# Axial strain, the Dirac-point shift and the gap of a carbon nanotube

## 1. Setup

**Lattice.** Honeycomb sheet with bond length $a$. The primitive vectors $\mathbf a_1,\mathbf a_2$ have length $\sqrt3\,a$ and enclose the angle $\pi/3$. The zigzag direction is $\mathbf a_1$; the armchair direction $\mathbf a_1+\mathbf a_2$ lies $\pi/6$ from it.

**Tube.** The circumference is $\mathbf C=n\mathbf a_1+m\mathbf a_2$ with $n\ge m\ge0$, and the diameter is $d=|\mathbf C|/\pi$. The chiral angle $\theta$ runs from $\mathbf a_1$ to $\mathbf C$:

$$\tan\theta=\frac{\sqrt3\,m}{2n+m},\qquad 0\le\theta\le\frac{\pi}{6}.$$

Thus $(n,0)$ is a zigzag tube with $\theta=0$, and $(n,n)$ is an armchair tube with $\theta=\pi/6$. Write $n-m=3p+s$ with integer $p$ and $s\in\{-1,0,1\}$.

**Model.**

- One orbital per atom, nearest-neighbour matrix elements $-t_j$ with $t_j>0$, equal site energies set to zero.
- Hoppings are those of a flat sheet; the tube is infinitely long.
- Strain $u$ turns each bond $\boldsymbol\delta_j$ into $(1+u)\boldsymbol\delta_j$, without an extra sublattice displacement.
- With $\beta=-d\ln t/d\ln a$, to first order in strain,

$$dt_j=-\beta t\,\frac{\boldsymbol\delta_j\cdot u\,\boldsymbol\delta_j}{a^2}.$$

- Axial strain is $\varepsilon$, circumferential strain $-\nu\varepsilon$.
- The valley expansion keeps first order in wavevector $\mathbf q$ and in $u$, and drops their products.

**Parameters.** Assumed for the model tube: $t=$ 3 eV, $\beta=$ 2.5, $\nu=$ 0.2. The applied strain is $\varepsilon=$ 1 %.

## 2. Attempt: WRONG

This attempt contains a slip, and its result (W5) is false.

**(W1)** Near the valley $K$ the strain shifts the Dirac point by

$$\mathbf D=\frac{\beta}{2a}\,(u_{xx}-u_{yy},\,-2u_{xy}).$$

**(W2)** Put $x$ along the armchair direction $\mathbf a_1+\mathbf a_2$. The circumference then has the direction

$$\hat{\mathbf c}=(\cos\varphi,\sin\varphi),\qquad \varphi=\theta-\frac{\pi}{6},$$

and the tube axis has the direction $(-\sin\varphi,\cos\varphi)$.

**(W3)** The strain components are

$$u_{xx}-u_{yy}=-(1+\nu)\varepsilon\cos2\varphi,\qquad 2u_{xy}=-(1+\nu)\varepsilon\sin2\varphi.$$

**(W4)** Projection on the circumference gives

$$\mathbf D\cdot\hat{\mathbf c}=-\frac{\beta(1+\nu)\varepsilon}{2a}\cos3\varphi=-\frac{\beta(1+\nu)\varepsilon}{2a}\sin3\theta .$$

**(W5)** The gap is $3ta\,|2s/(3d)-\mathbf D\cdot\hat{\mathbf c}|$. For $s=\pm1$ and small strain it changes by

$$\Delta E_g=\tfrac32\,s\,\beta t(1+\nu)\varepsilon\,\sin3\theta\qquad\text{(wrong)},$$

and for $s=0$ a gap $\tfrac32\beta t(1+\nu)|\varepsilon|\sin3\theta$ opens (wrong).

## 3. Symptom

Apply (W5) to an armchair tube: $s=0$, $\theta=\pi/6$. It predicts a gap of 135 meV at the stated strain.

Now treat the same tube from its bonds, without $\mathbf D$.

- One bond lies along the circumference. Its hopping is $t_c=t(1+\beta\nu\varepsilon)$.
- The other two make the angle $\pi/3$ with the circumference, one on each side. Their strain is $(3-\nu)\varepsilon/4$, so both have $t_o=t\,[1-\beta(3-\nu)\varepsilon/4]$.
- Periodicity round the tube allows wavevectors $k$ purely along the axis. The circumferential bond then has phase 0, the other two have phases $\pm\kappa$ with $\kappa=\sqrt3\,ka/2$.

The coupling between the sublattices is

$$f=-(t_c+2t_o\cos\kappa).$$

It is real and vanishes at $\cos\kappa=-t_c/(2t_o)$, which has a solution for $t_c\le2t_o$. Here $t_c/(2t_o)=$ 0.511. The bands cross and the gap is zero, which contradicts (W5).

## 4. Faulty line

The faulty line is **(W2)**. The vector in (W1) is written for $x$ along the **zigzag** direction, while (W2) puts $x$ along the **armchair** direction.

The formula in (W1) does not keep its form under this rotation. The projection depends on three times the angle of $\hat{\mathbf c}$, so an axis error of $\pi/6$ becomes a phase error of $\pi/2$ and turns $\cos3\theta$ into $\sin3\theta$.

## 5. Mended derivation

### Shift of the Dirac point

Take $x$ along $\mathbf a_1$ (zigzag). The bonds from sublattice A to B are

$$\boldsymbol\delta_1=a(0,1),\quad \boldsymbol\delta_2=a\left(-\tfrac{\sqrt3}{2},-\tfrac12\right),\quad \boldsymbol\delta_3=a\left(\tfrac{\sqrt3}{2},-\tfrac12\right).$$

With phases referred to unstrained positions, $H_{AB}=f(\mathbf k)=-\sum_j t_j e^{i\mathbf k\cdot\boldsymbol\delta_j}$. At

$$\mathbf K=\left(\frac{4\pi}{3\sqrt3\,a},\,0\right)$$

the three phases are $0,\,-2\pi/3,\,2\pi/3$, and the unstrained sum vanishes.

*Term linear in* $\mathbf q=\mathbf k-\mathbf K$:

$$f_q=\hbar v\,(q_x-iq_y),\qquad \hbar v=\tfrac32ta.$$

*Hopping changes:*

$$dt_1=-\beta t\,u_{yy},\qquad dt_{2,3}=-\beta t\left(\tfrac34u_{xx}+\tfrac14u_{yy}\pm\tfrac{\sqrt3}{2}u_{xy}\right),$$

with the upper sign for bond 2.

*Term linear in strain:*

$$f_u=-\left[dt_1-\tfrac12(dt_2+dt_3)+\tfrac{i\sqrt3}{2}(dt_3-dt_2)\right]=-\tfrac34\beta t\,\left[u_{xx}-u_{yy}+2iu_{xy}\right].$$

Set $f_q+f_u=\hbar v\,[(q_x-D_x)-i(q_y-D_y)]$. Then

$$\boxed{\;\mathbf D=\frac{\beta}{2a}\,(u_{xx}-u_{yy},\,-2u_{xy}),\qquad x\parallel\text{zigzag},\ a=\text{bond length}\;}$$

Since $f(-\mathbf K+\mathbf q)=f(\mathbf K-\mathbf q)^*$, the shift in the valley $-\mathbf K$ is $-\mathbf D$.

**Armchair frame.** Rotate the axes by $\pi/6$, so that $x'\parallel\mathbf a_1+\mathbf a_2$. In the complex combination $D_x+iD_y$ the rotation produces the factor $e^{-3i\pi/6}=-i$, and

$$\mathbf D'=-\frac{\beta}{2a}\,(2u_{x'y'},\,u_{x'x'}-u_{y'y'}).$$

This is the vector that (W2) required.

### Gap of the tube

*Allowed lines.* Phases refer to unstrained positions, so the boundary condition remains $\mathbf k\cdot\mathbf C=2\pi\ell$ with integer $\ell$ and unstrained $\mathbf C$. From $\mathbf K\cdot\mathbf a_1=4\pi/3$ and $\mathbf K\cdot\mathbf a_2=2\pi/3$,

$$\mathbf K\cdot\mathbf C=\frac{2\pi(2n+m)}{3}=2\pi\left(n-p-\frac s3\right).$$

The line nearest to $\mathbf K$ has $\ell=n-p$ and

$$q_c=\frac{2\pi s}{3|\mathbf C|}=\frac{2s}{3d}.$$

*Projection.* Now $\hat{\mathbf c}=(\cos\theta,\sin\theta)$ and the axis is $(-\sin\theta,\cos\theta)$. Hence

$$\mathbf D=\frac{\beta(1+\nu)\varepsilon}{2a}(-\cos2\theta,\,\sin2\theta),\qquad \mathbf D\cdot\hat{\mathbf c}=-\frac{\beta(1+\nu)\varepsilon}{2a}\cos3\theta.$$

*Gap.* The axial wavevector is continuous, so it can cancel the axial part of $\mathbf D$. The circumferential part remains:

$$E_g=2\hbar v\,|q_c-\mathbf D\cdot\hat{\mathbf c}|=3ta\left|\frac{2s}{3d}+\frac{\beta(1+\nu)\varepsilon}{2a}\cos3\theta\right|.$$

The other valley reverses both terms and gives the same gap. For $s=\pm1$, as long as the bracket keeps the sign of $s$,

$$\boxed{\;E_g=\frac{2ta}{d}+\tfrac32\,s\,\beta t(1+\nu)\varepsilon\,\cos3\theta\;}$$

For $s=0$ the gap is $\tfrac32\beta t(1+\nu)|\varepsilon|\cos3\theta$. It vanishes at $\theta=\pi/6$, in agreement with the bond calculation of section 3.

### Curl of the shift

Let the strain vary slowly enough that the valleys do not mix. Then $\mathbf q\to-i\nabla$, and $\hbar\mathbf D$ enters as a vector potential does. Its field has the magnitude

$$B_s=\frac{\hbar}{e}\,|\partial_xD_y-\partial_yD_x|,$$

with opposite sign in the two valleys.

For a uniform field take $\mathbf D=(-by,0)$ with $b>0$, which follows from $u_{xx}=-2aby/\beta$, $u_{yy}=u_{xy}=0$. With $y$ measured from the orbit centre,

$$H_{AB}=\hbar v(by-\partial_y),\qquad H_{BA}=\hbar v(by+\partial_y).$$

The oscillator functions $\phi_N\propto H_N(\sqrt b\,y)\,e^{-by^2/2}$, with $H_N$ the Hermite polynomials, obey $H_{AB}H_{BA}\phi_N=2Nb\,\hbar^2v^2\phi_N$. Since $eB_s=\hbar b$,

$$E_N=\pm v\sqrt{2N\hbar eB_s},\qquad N=0,1,2,\dots$$

with a single zero-energy state per orbit centre for $N=0$.

In the uniformly strained tube the curl is zero. On an open sheet the factor $e^{i\mathbf D\cdot\mathbf r}$ removes a constant $\mathbf D$; round the tube this factor changes the boundary phase by $\mathbf D\cdot\mathbf C$, and the gap responds to that phase.

## 6. Size of the error

For $s=\pm1$ the slip changes the predicted gap by

$$\Delta E_g^{\text{wrong}}-\Delta E_g=\tfrac32\,s\,\beta t(1+\nu)\varepsilon\,(\sin3\theta-\cos3\theta).$$

The scale is $P=\tfrac32\beta t(1+\nu)\varepsilon=$ 135 meV. Results of the model at $\varepsilon=$ 1 %:

| Tube | $s$ | $\theta$ (deg) | $E_g(0)$ (eV) | Correct change (meV) | Wrong change (meV) | Error (meV) |
|---|---|---|---|---|---|---|
| (13,0) | 1 | 0 | 0.837 | 135.0 | 0 | -135.0 |
| (14,0) | −1 | 0 | 0.777 | -135.0 | 0 | 135.0 |
| (11,4) | 1 | 14.9 | 0.809 | 95.9 | 95.1 | -0.8 |
| (9,8) | 1 | 28.1 | 0.739 | 13.7 | 134.3 | 120.6 |
| (9,9) | 0 | 30.0 | 0 | 0 | 135.0 | 135.0 |

- **Zigzag tubes:** the slip removes the whole linear response.
- **Armchair tubes:** the slip creates a gap of size $P$ where there is none.
- **Near $\theta=\pi/12$:** sine and cosine coincide. For (11,4) the error is below one hundredth of $P$, so this tube is a poor test of the axis choice.

The correct change of the gap falls from $P$ to zero between the zigzag and the armchair direction, while the wrong one rises from zero to $P$; the two cross at $\theta=\pi/12$, close to (11,4), and are far apart at (9,8). Both changes are plotted against the chiral angle for $s=1$, with $\varepsilon=$ 1 %, $t=$ 3 eV, $\beta=$ 2.5 and $\nu=$ 0.2 held fixed, and vertical lines mark the two chiral tubes of the table.

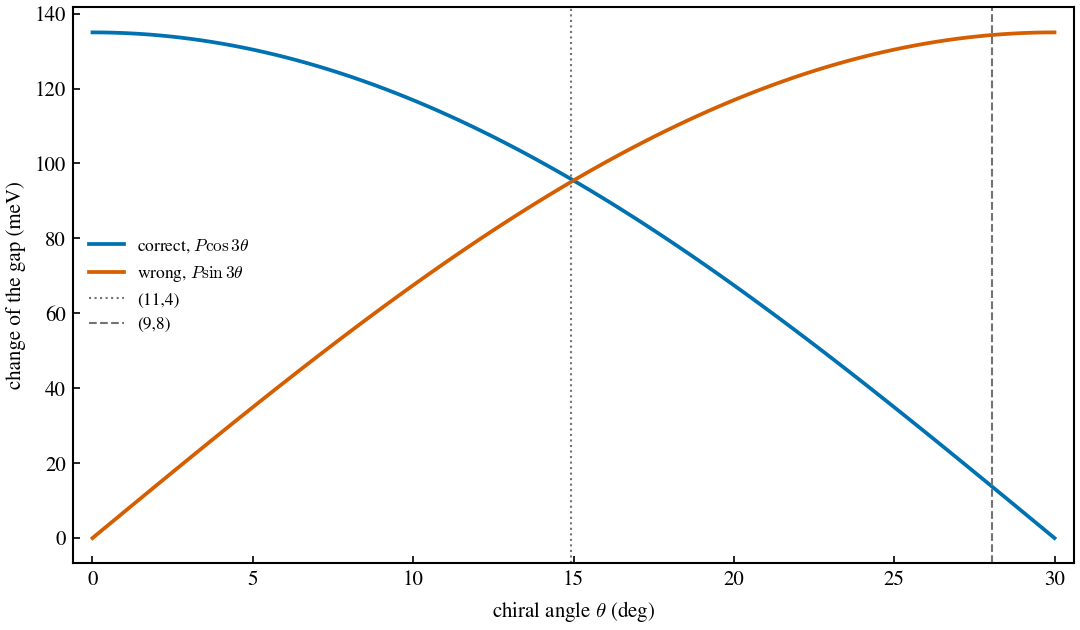

**Check on (13,0) without the valley expansion.** The axial bond has $t_1=t(1-\beta\varepsilon)$, the other two $t_2=t_3=t\,[1-\beta(1-3\nu)\varepsilon/4]$. The lowest pair of bands belongs to $\ell=9$, with the gap

$$E_g=2\left|t_1+2t_2\cos\frac{9\pi}{13}\right|.$$

Its change under the strain is 133 meV. The mended formula gives 135 meV and the wrong one gives 0.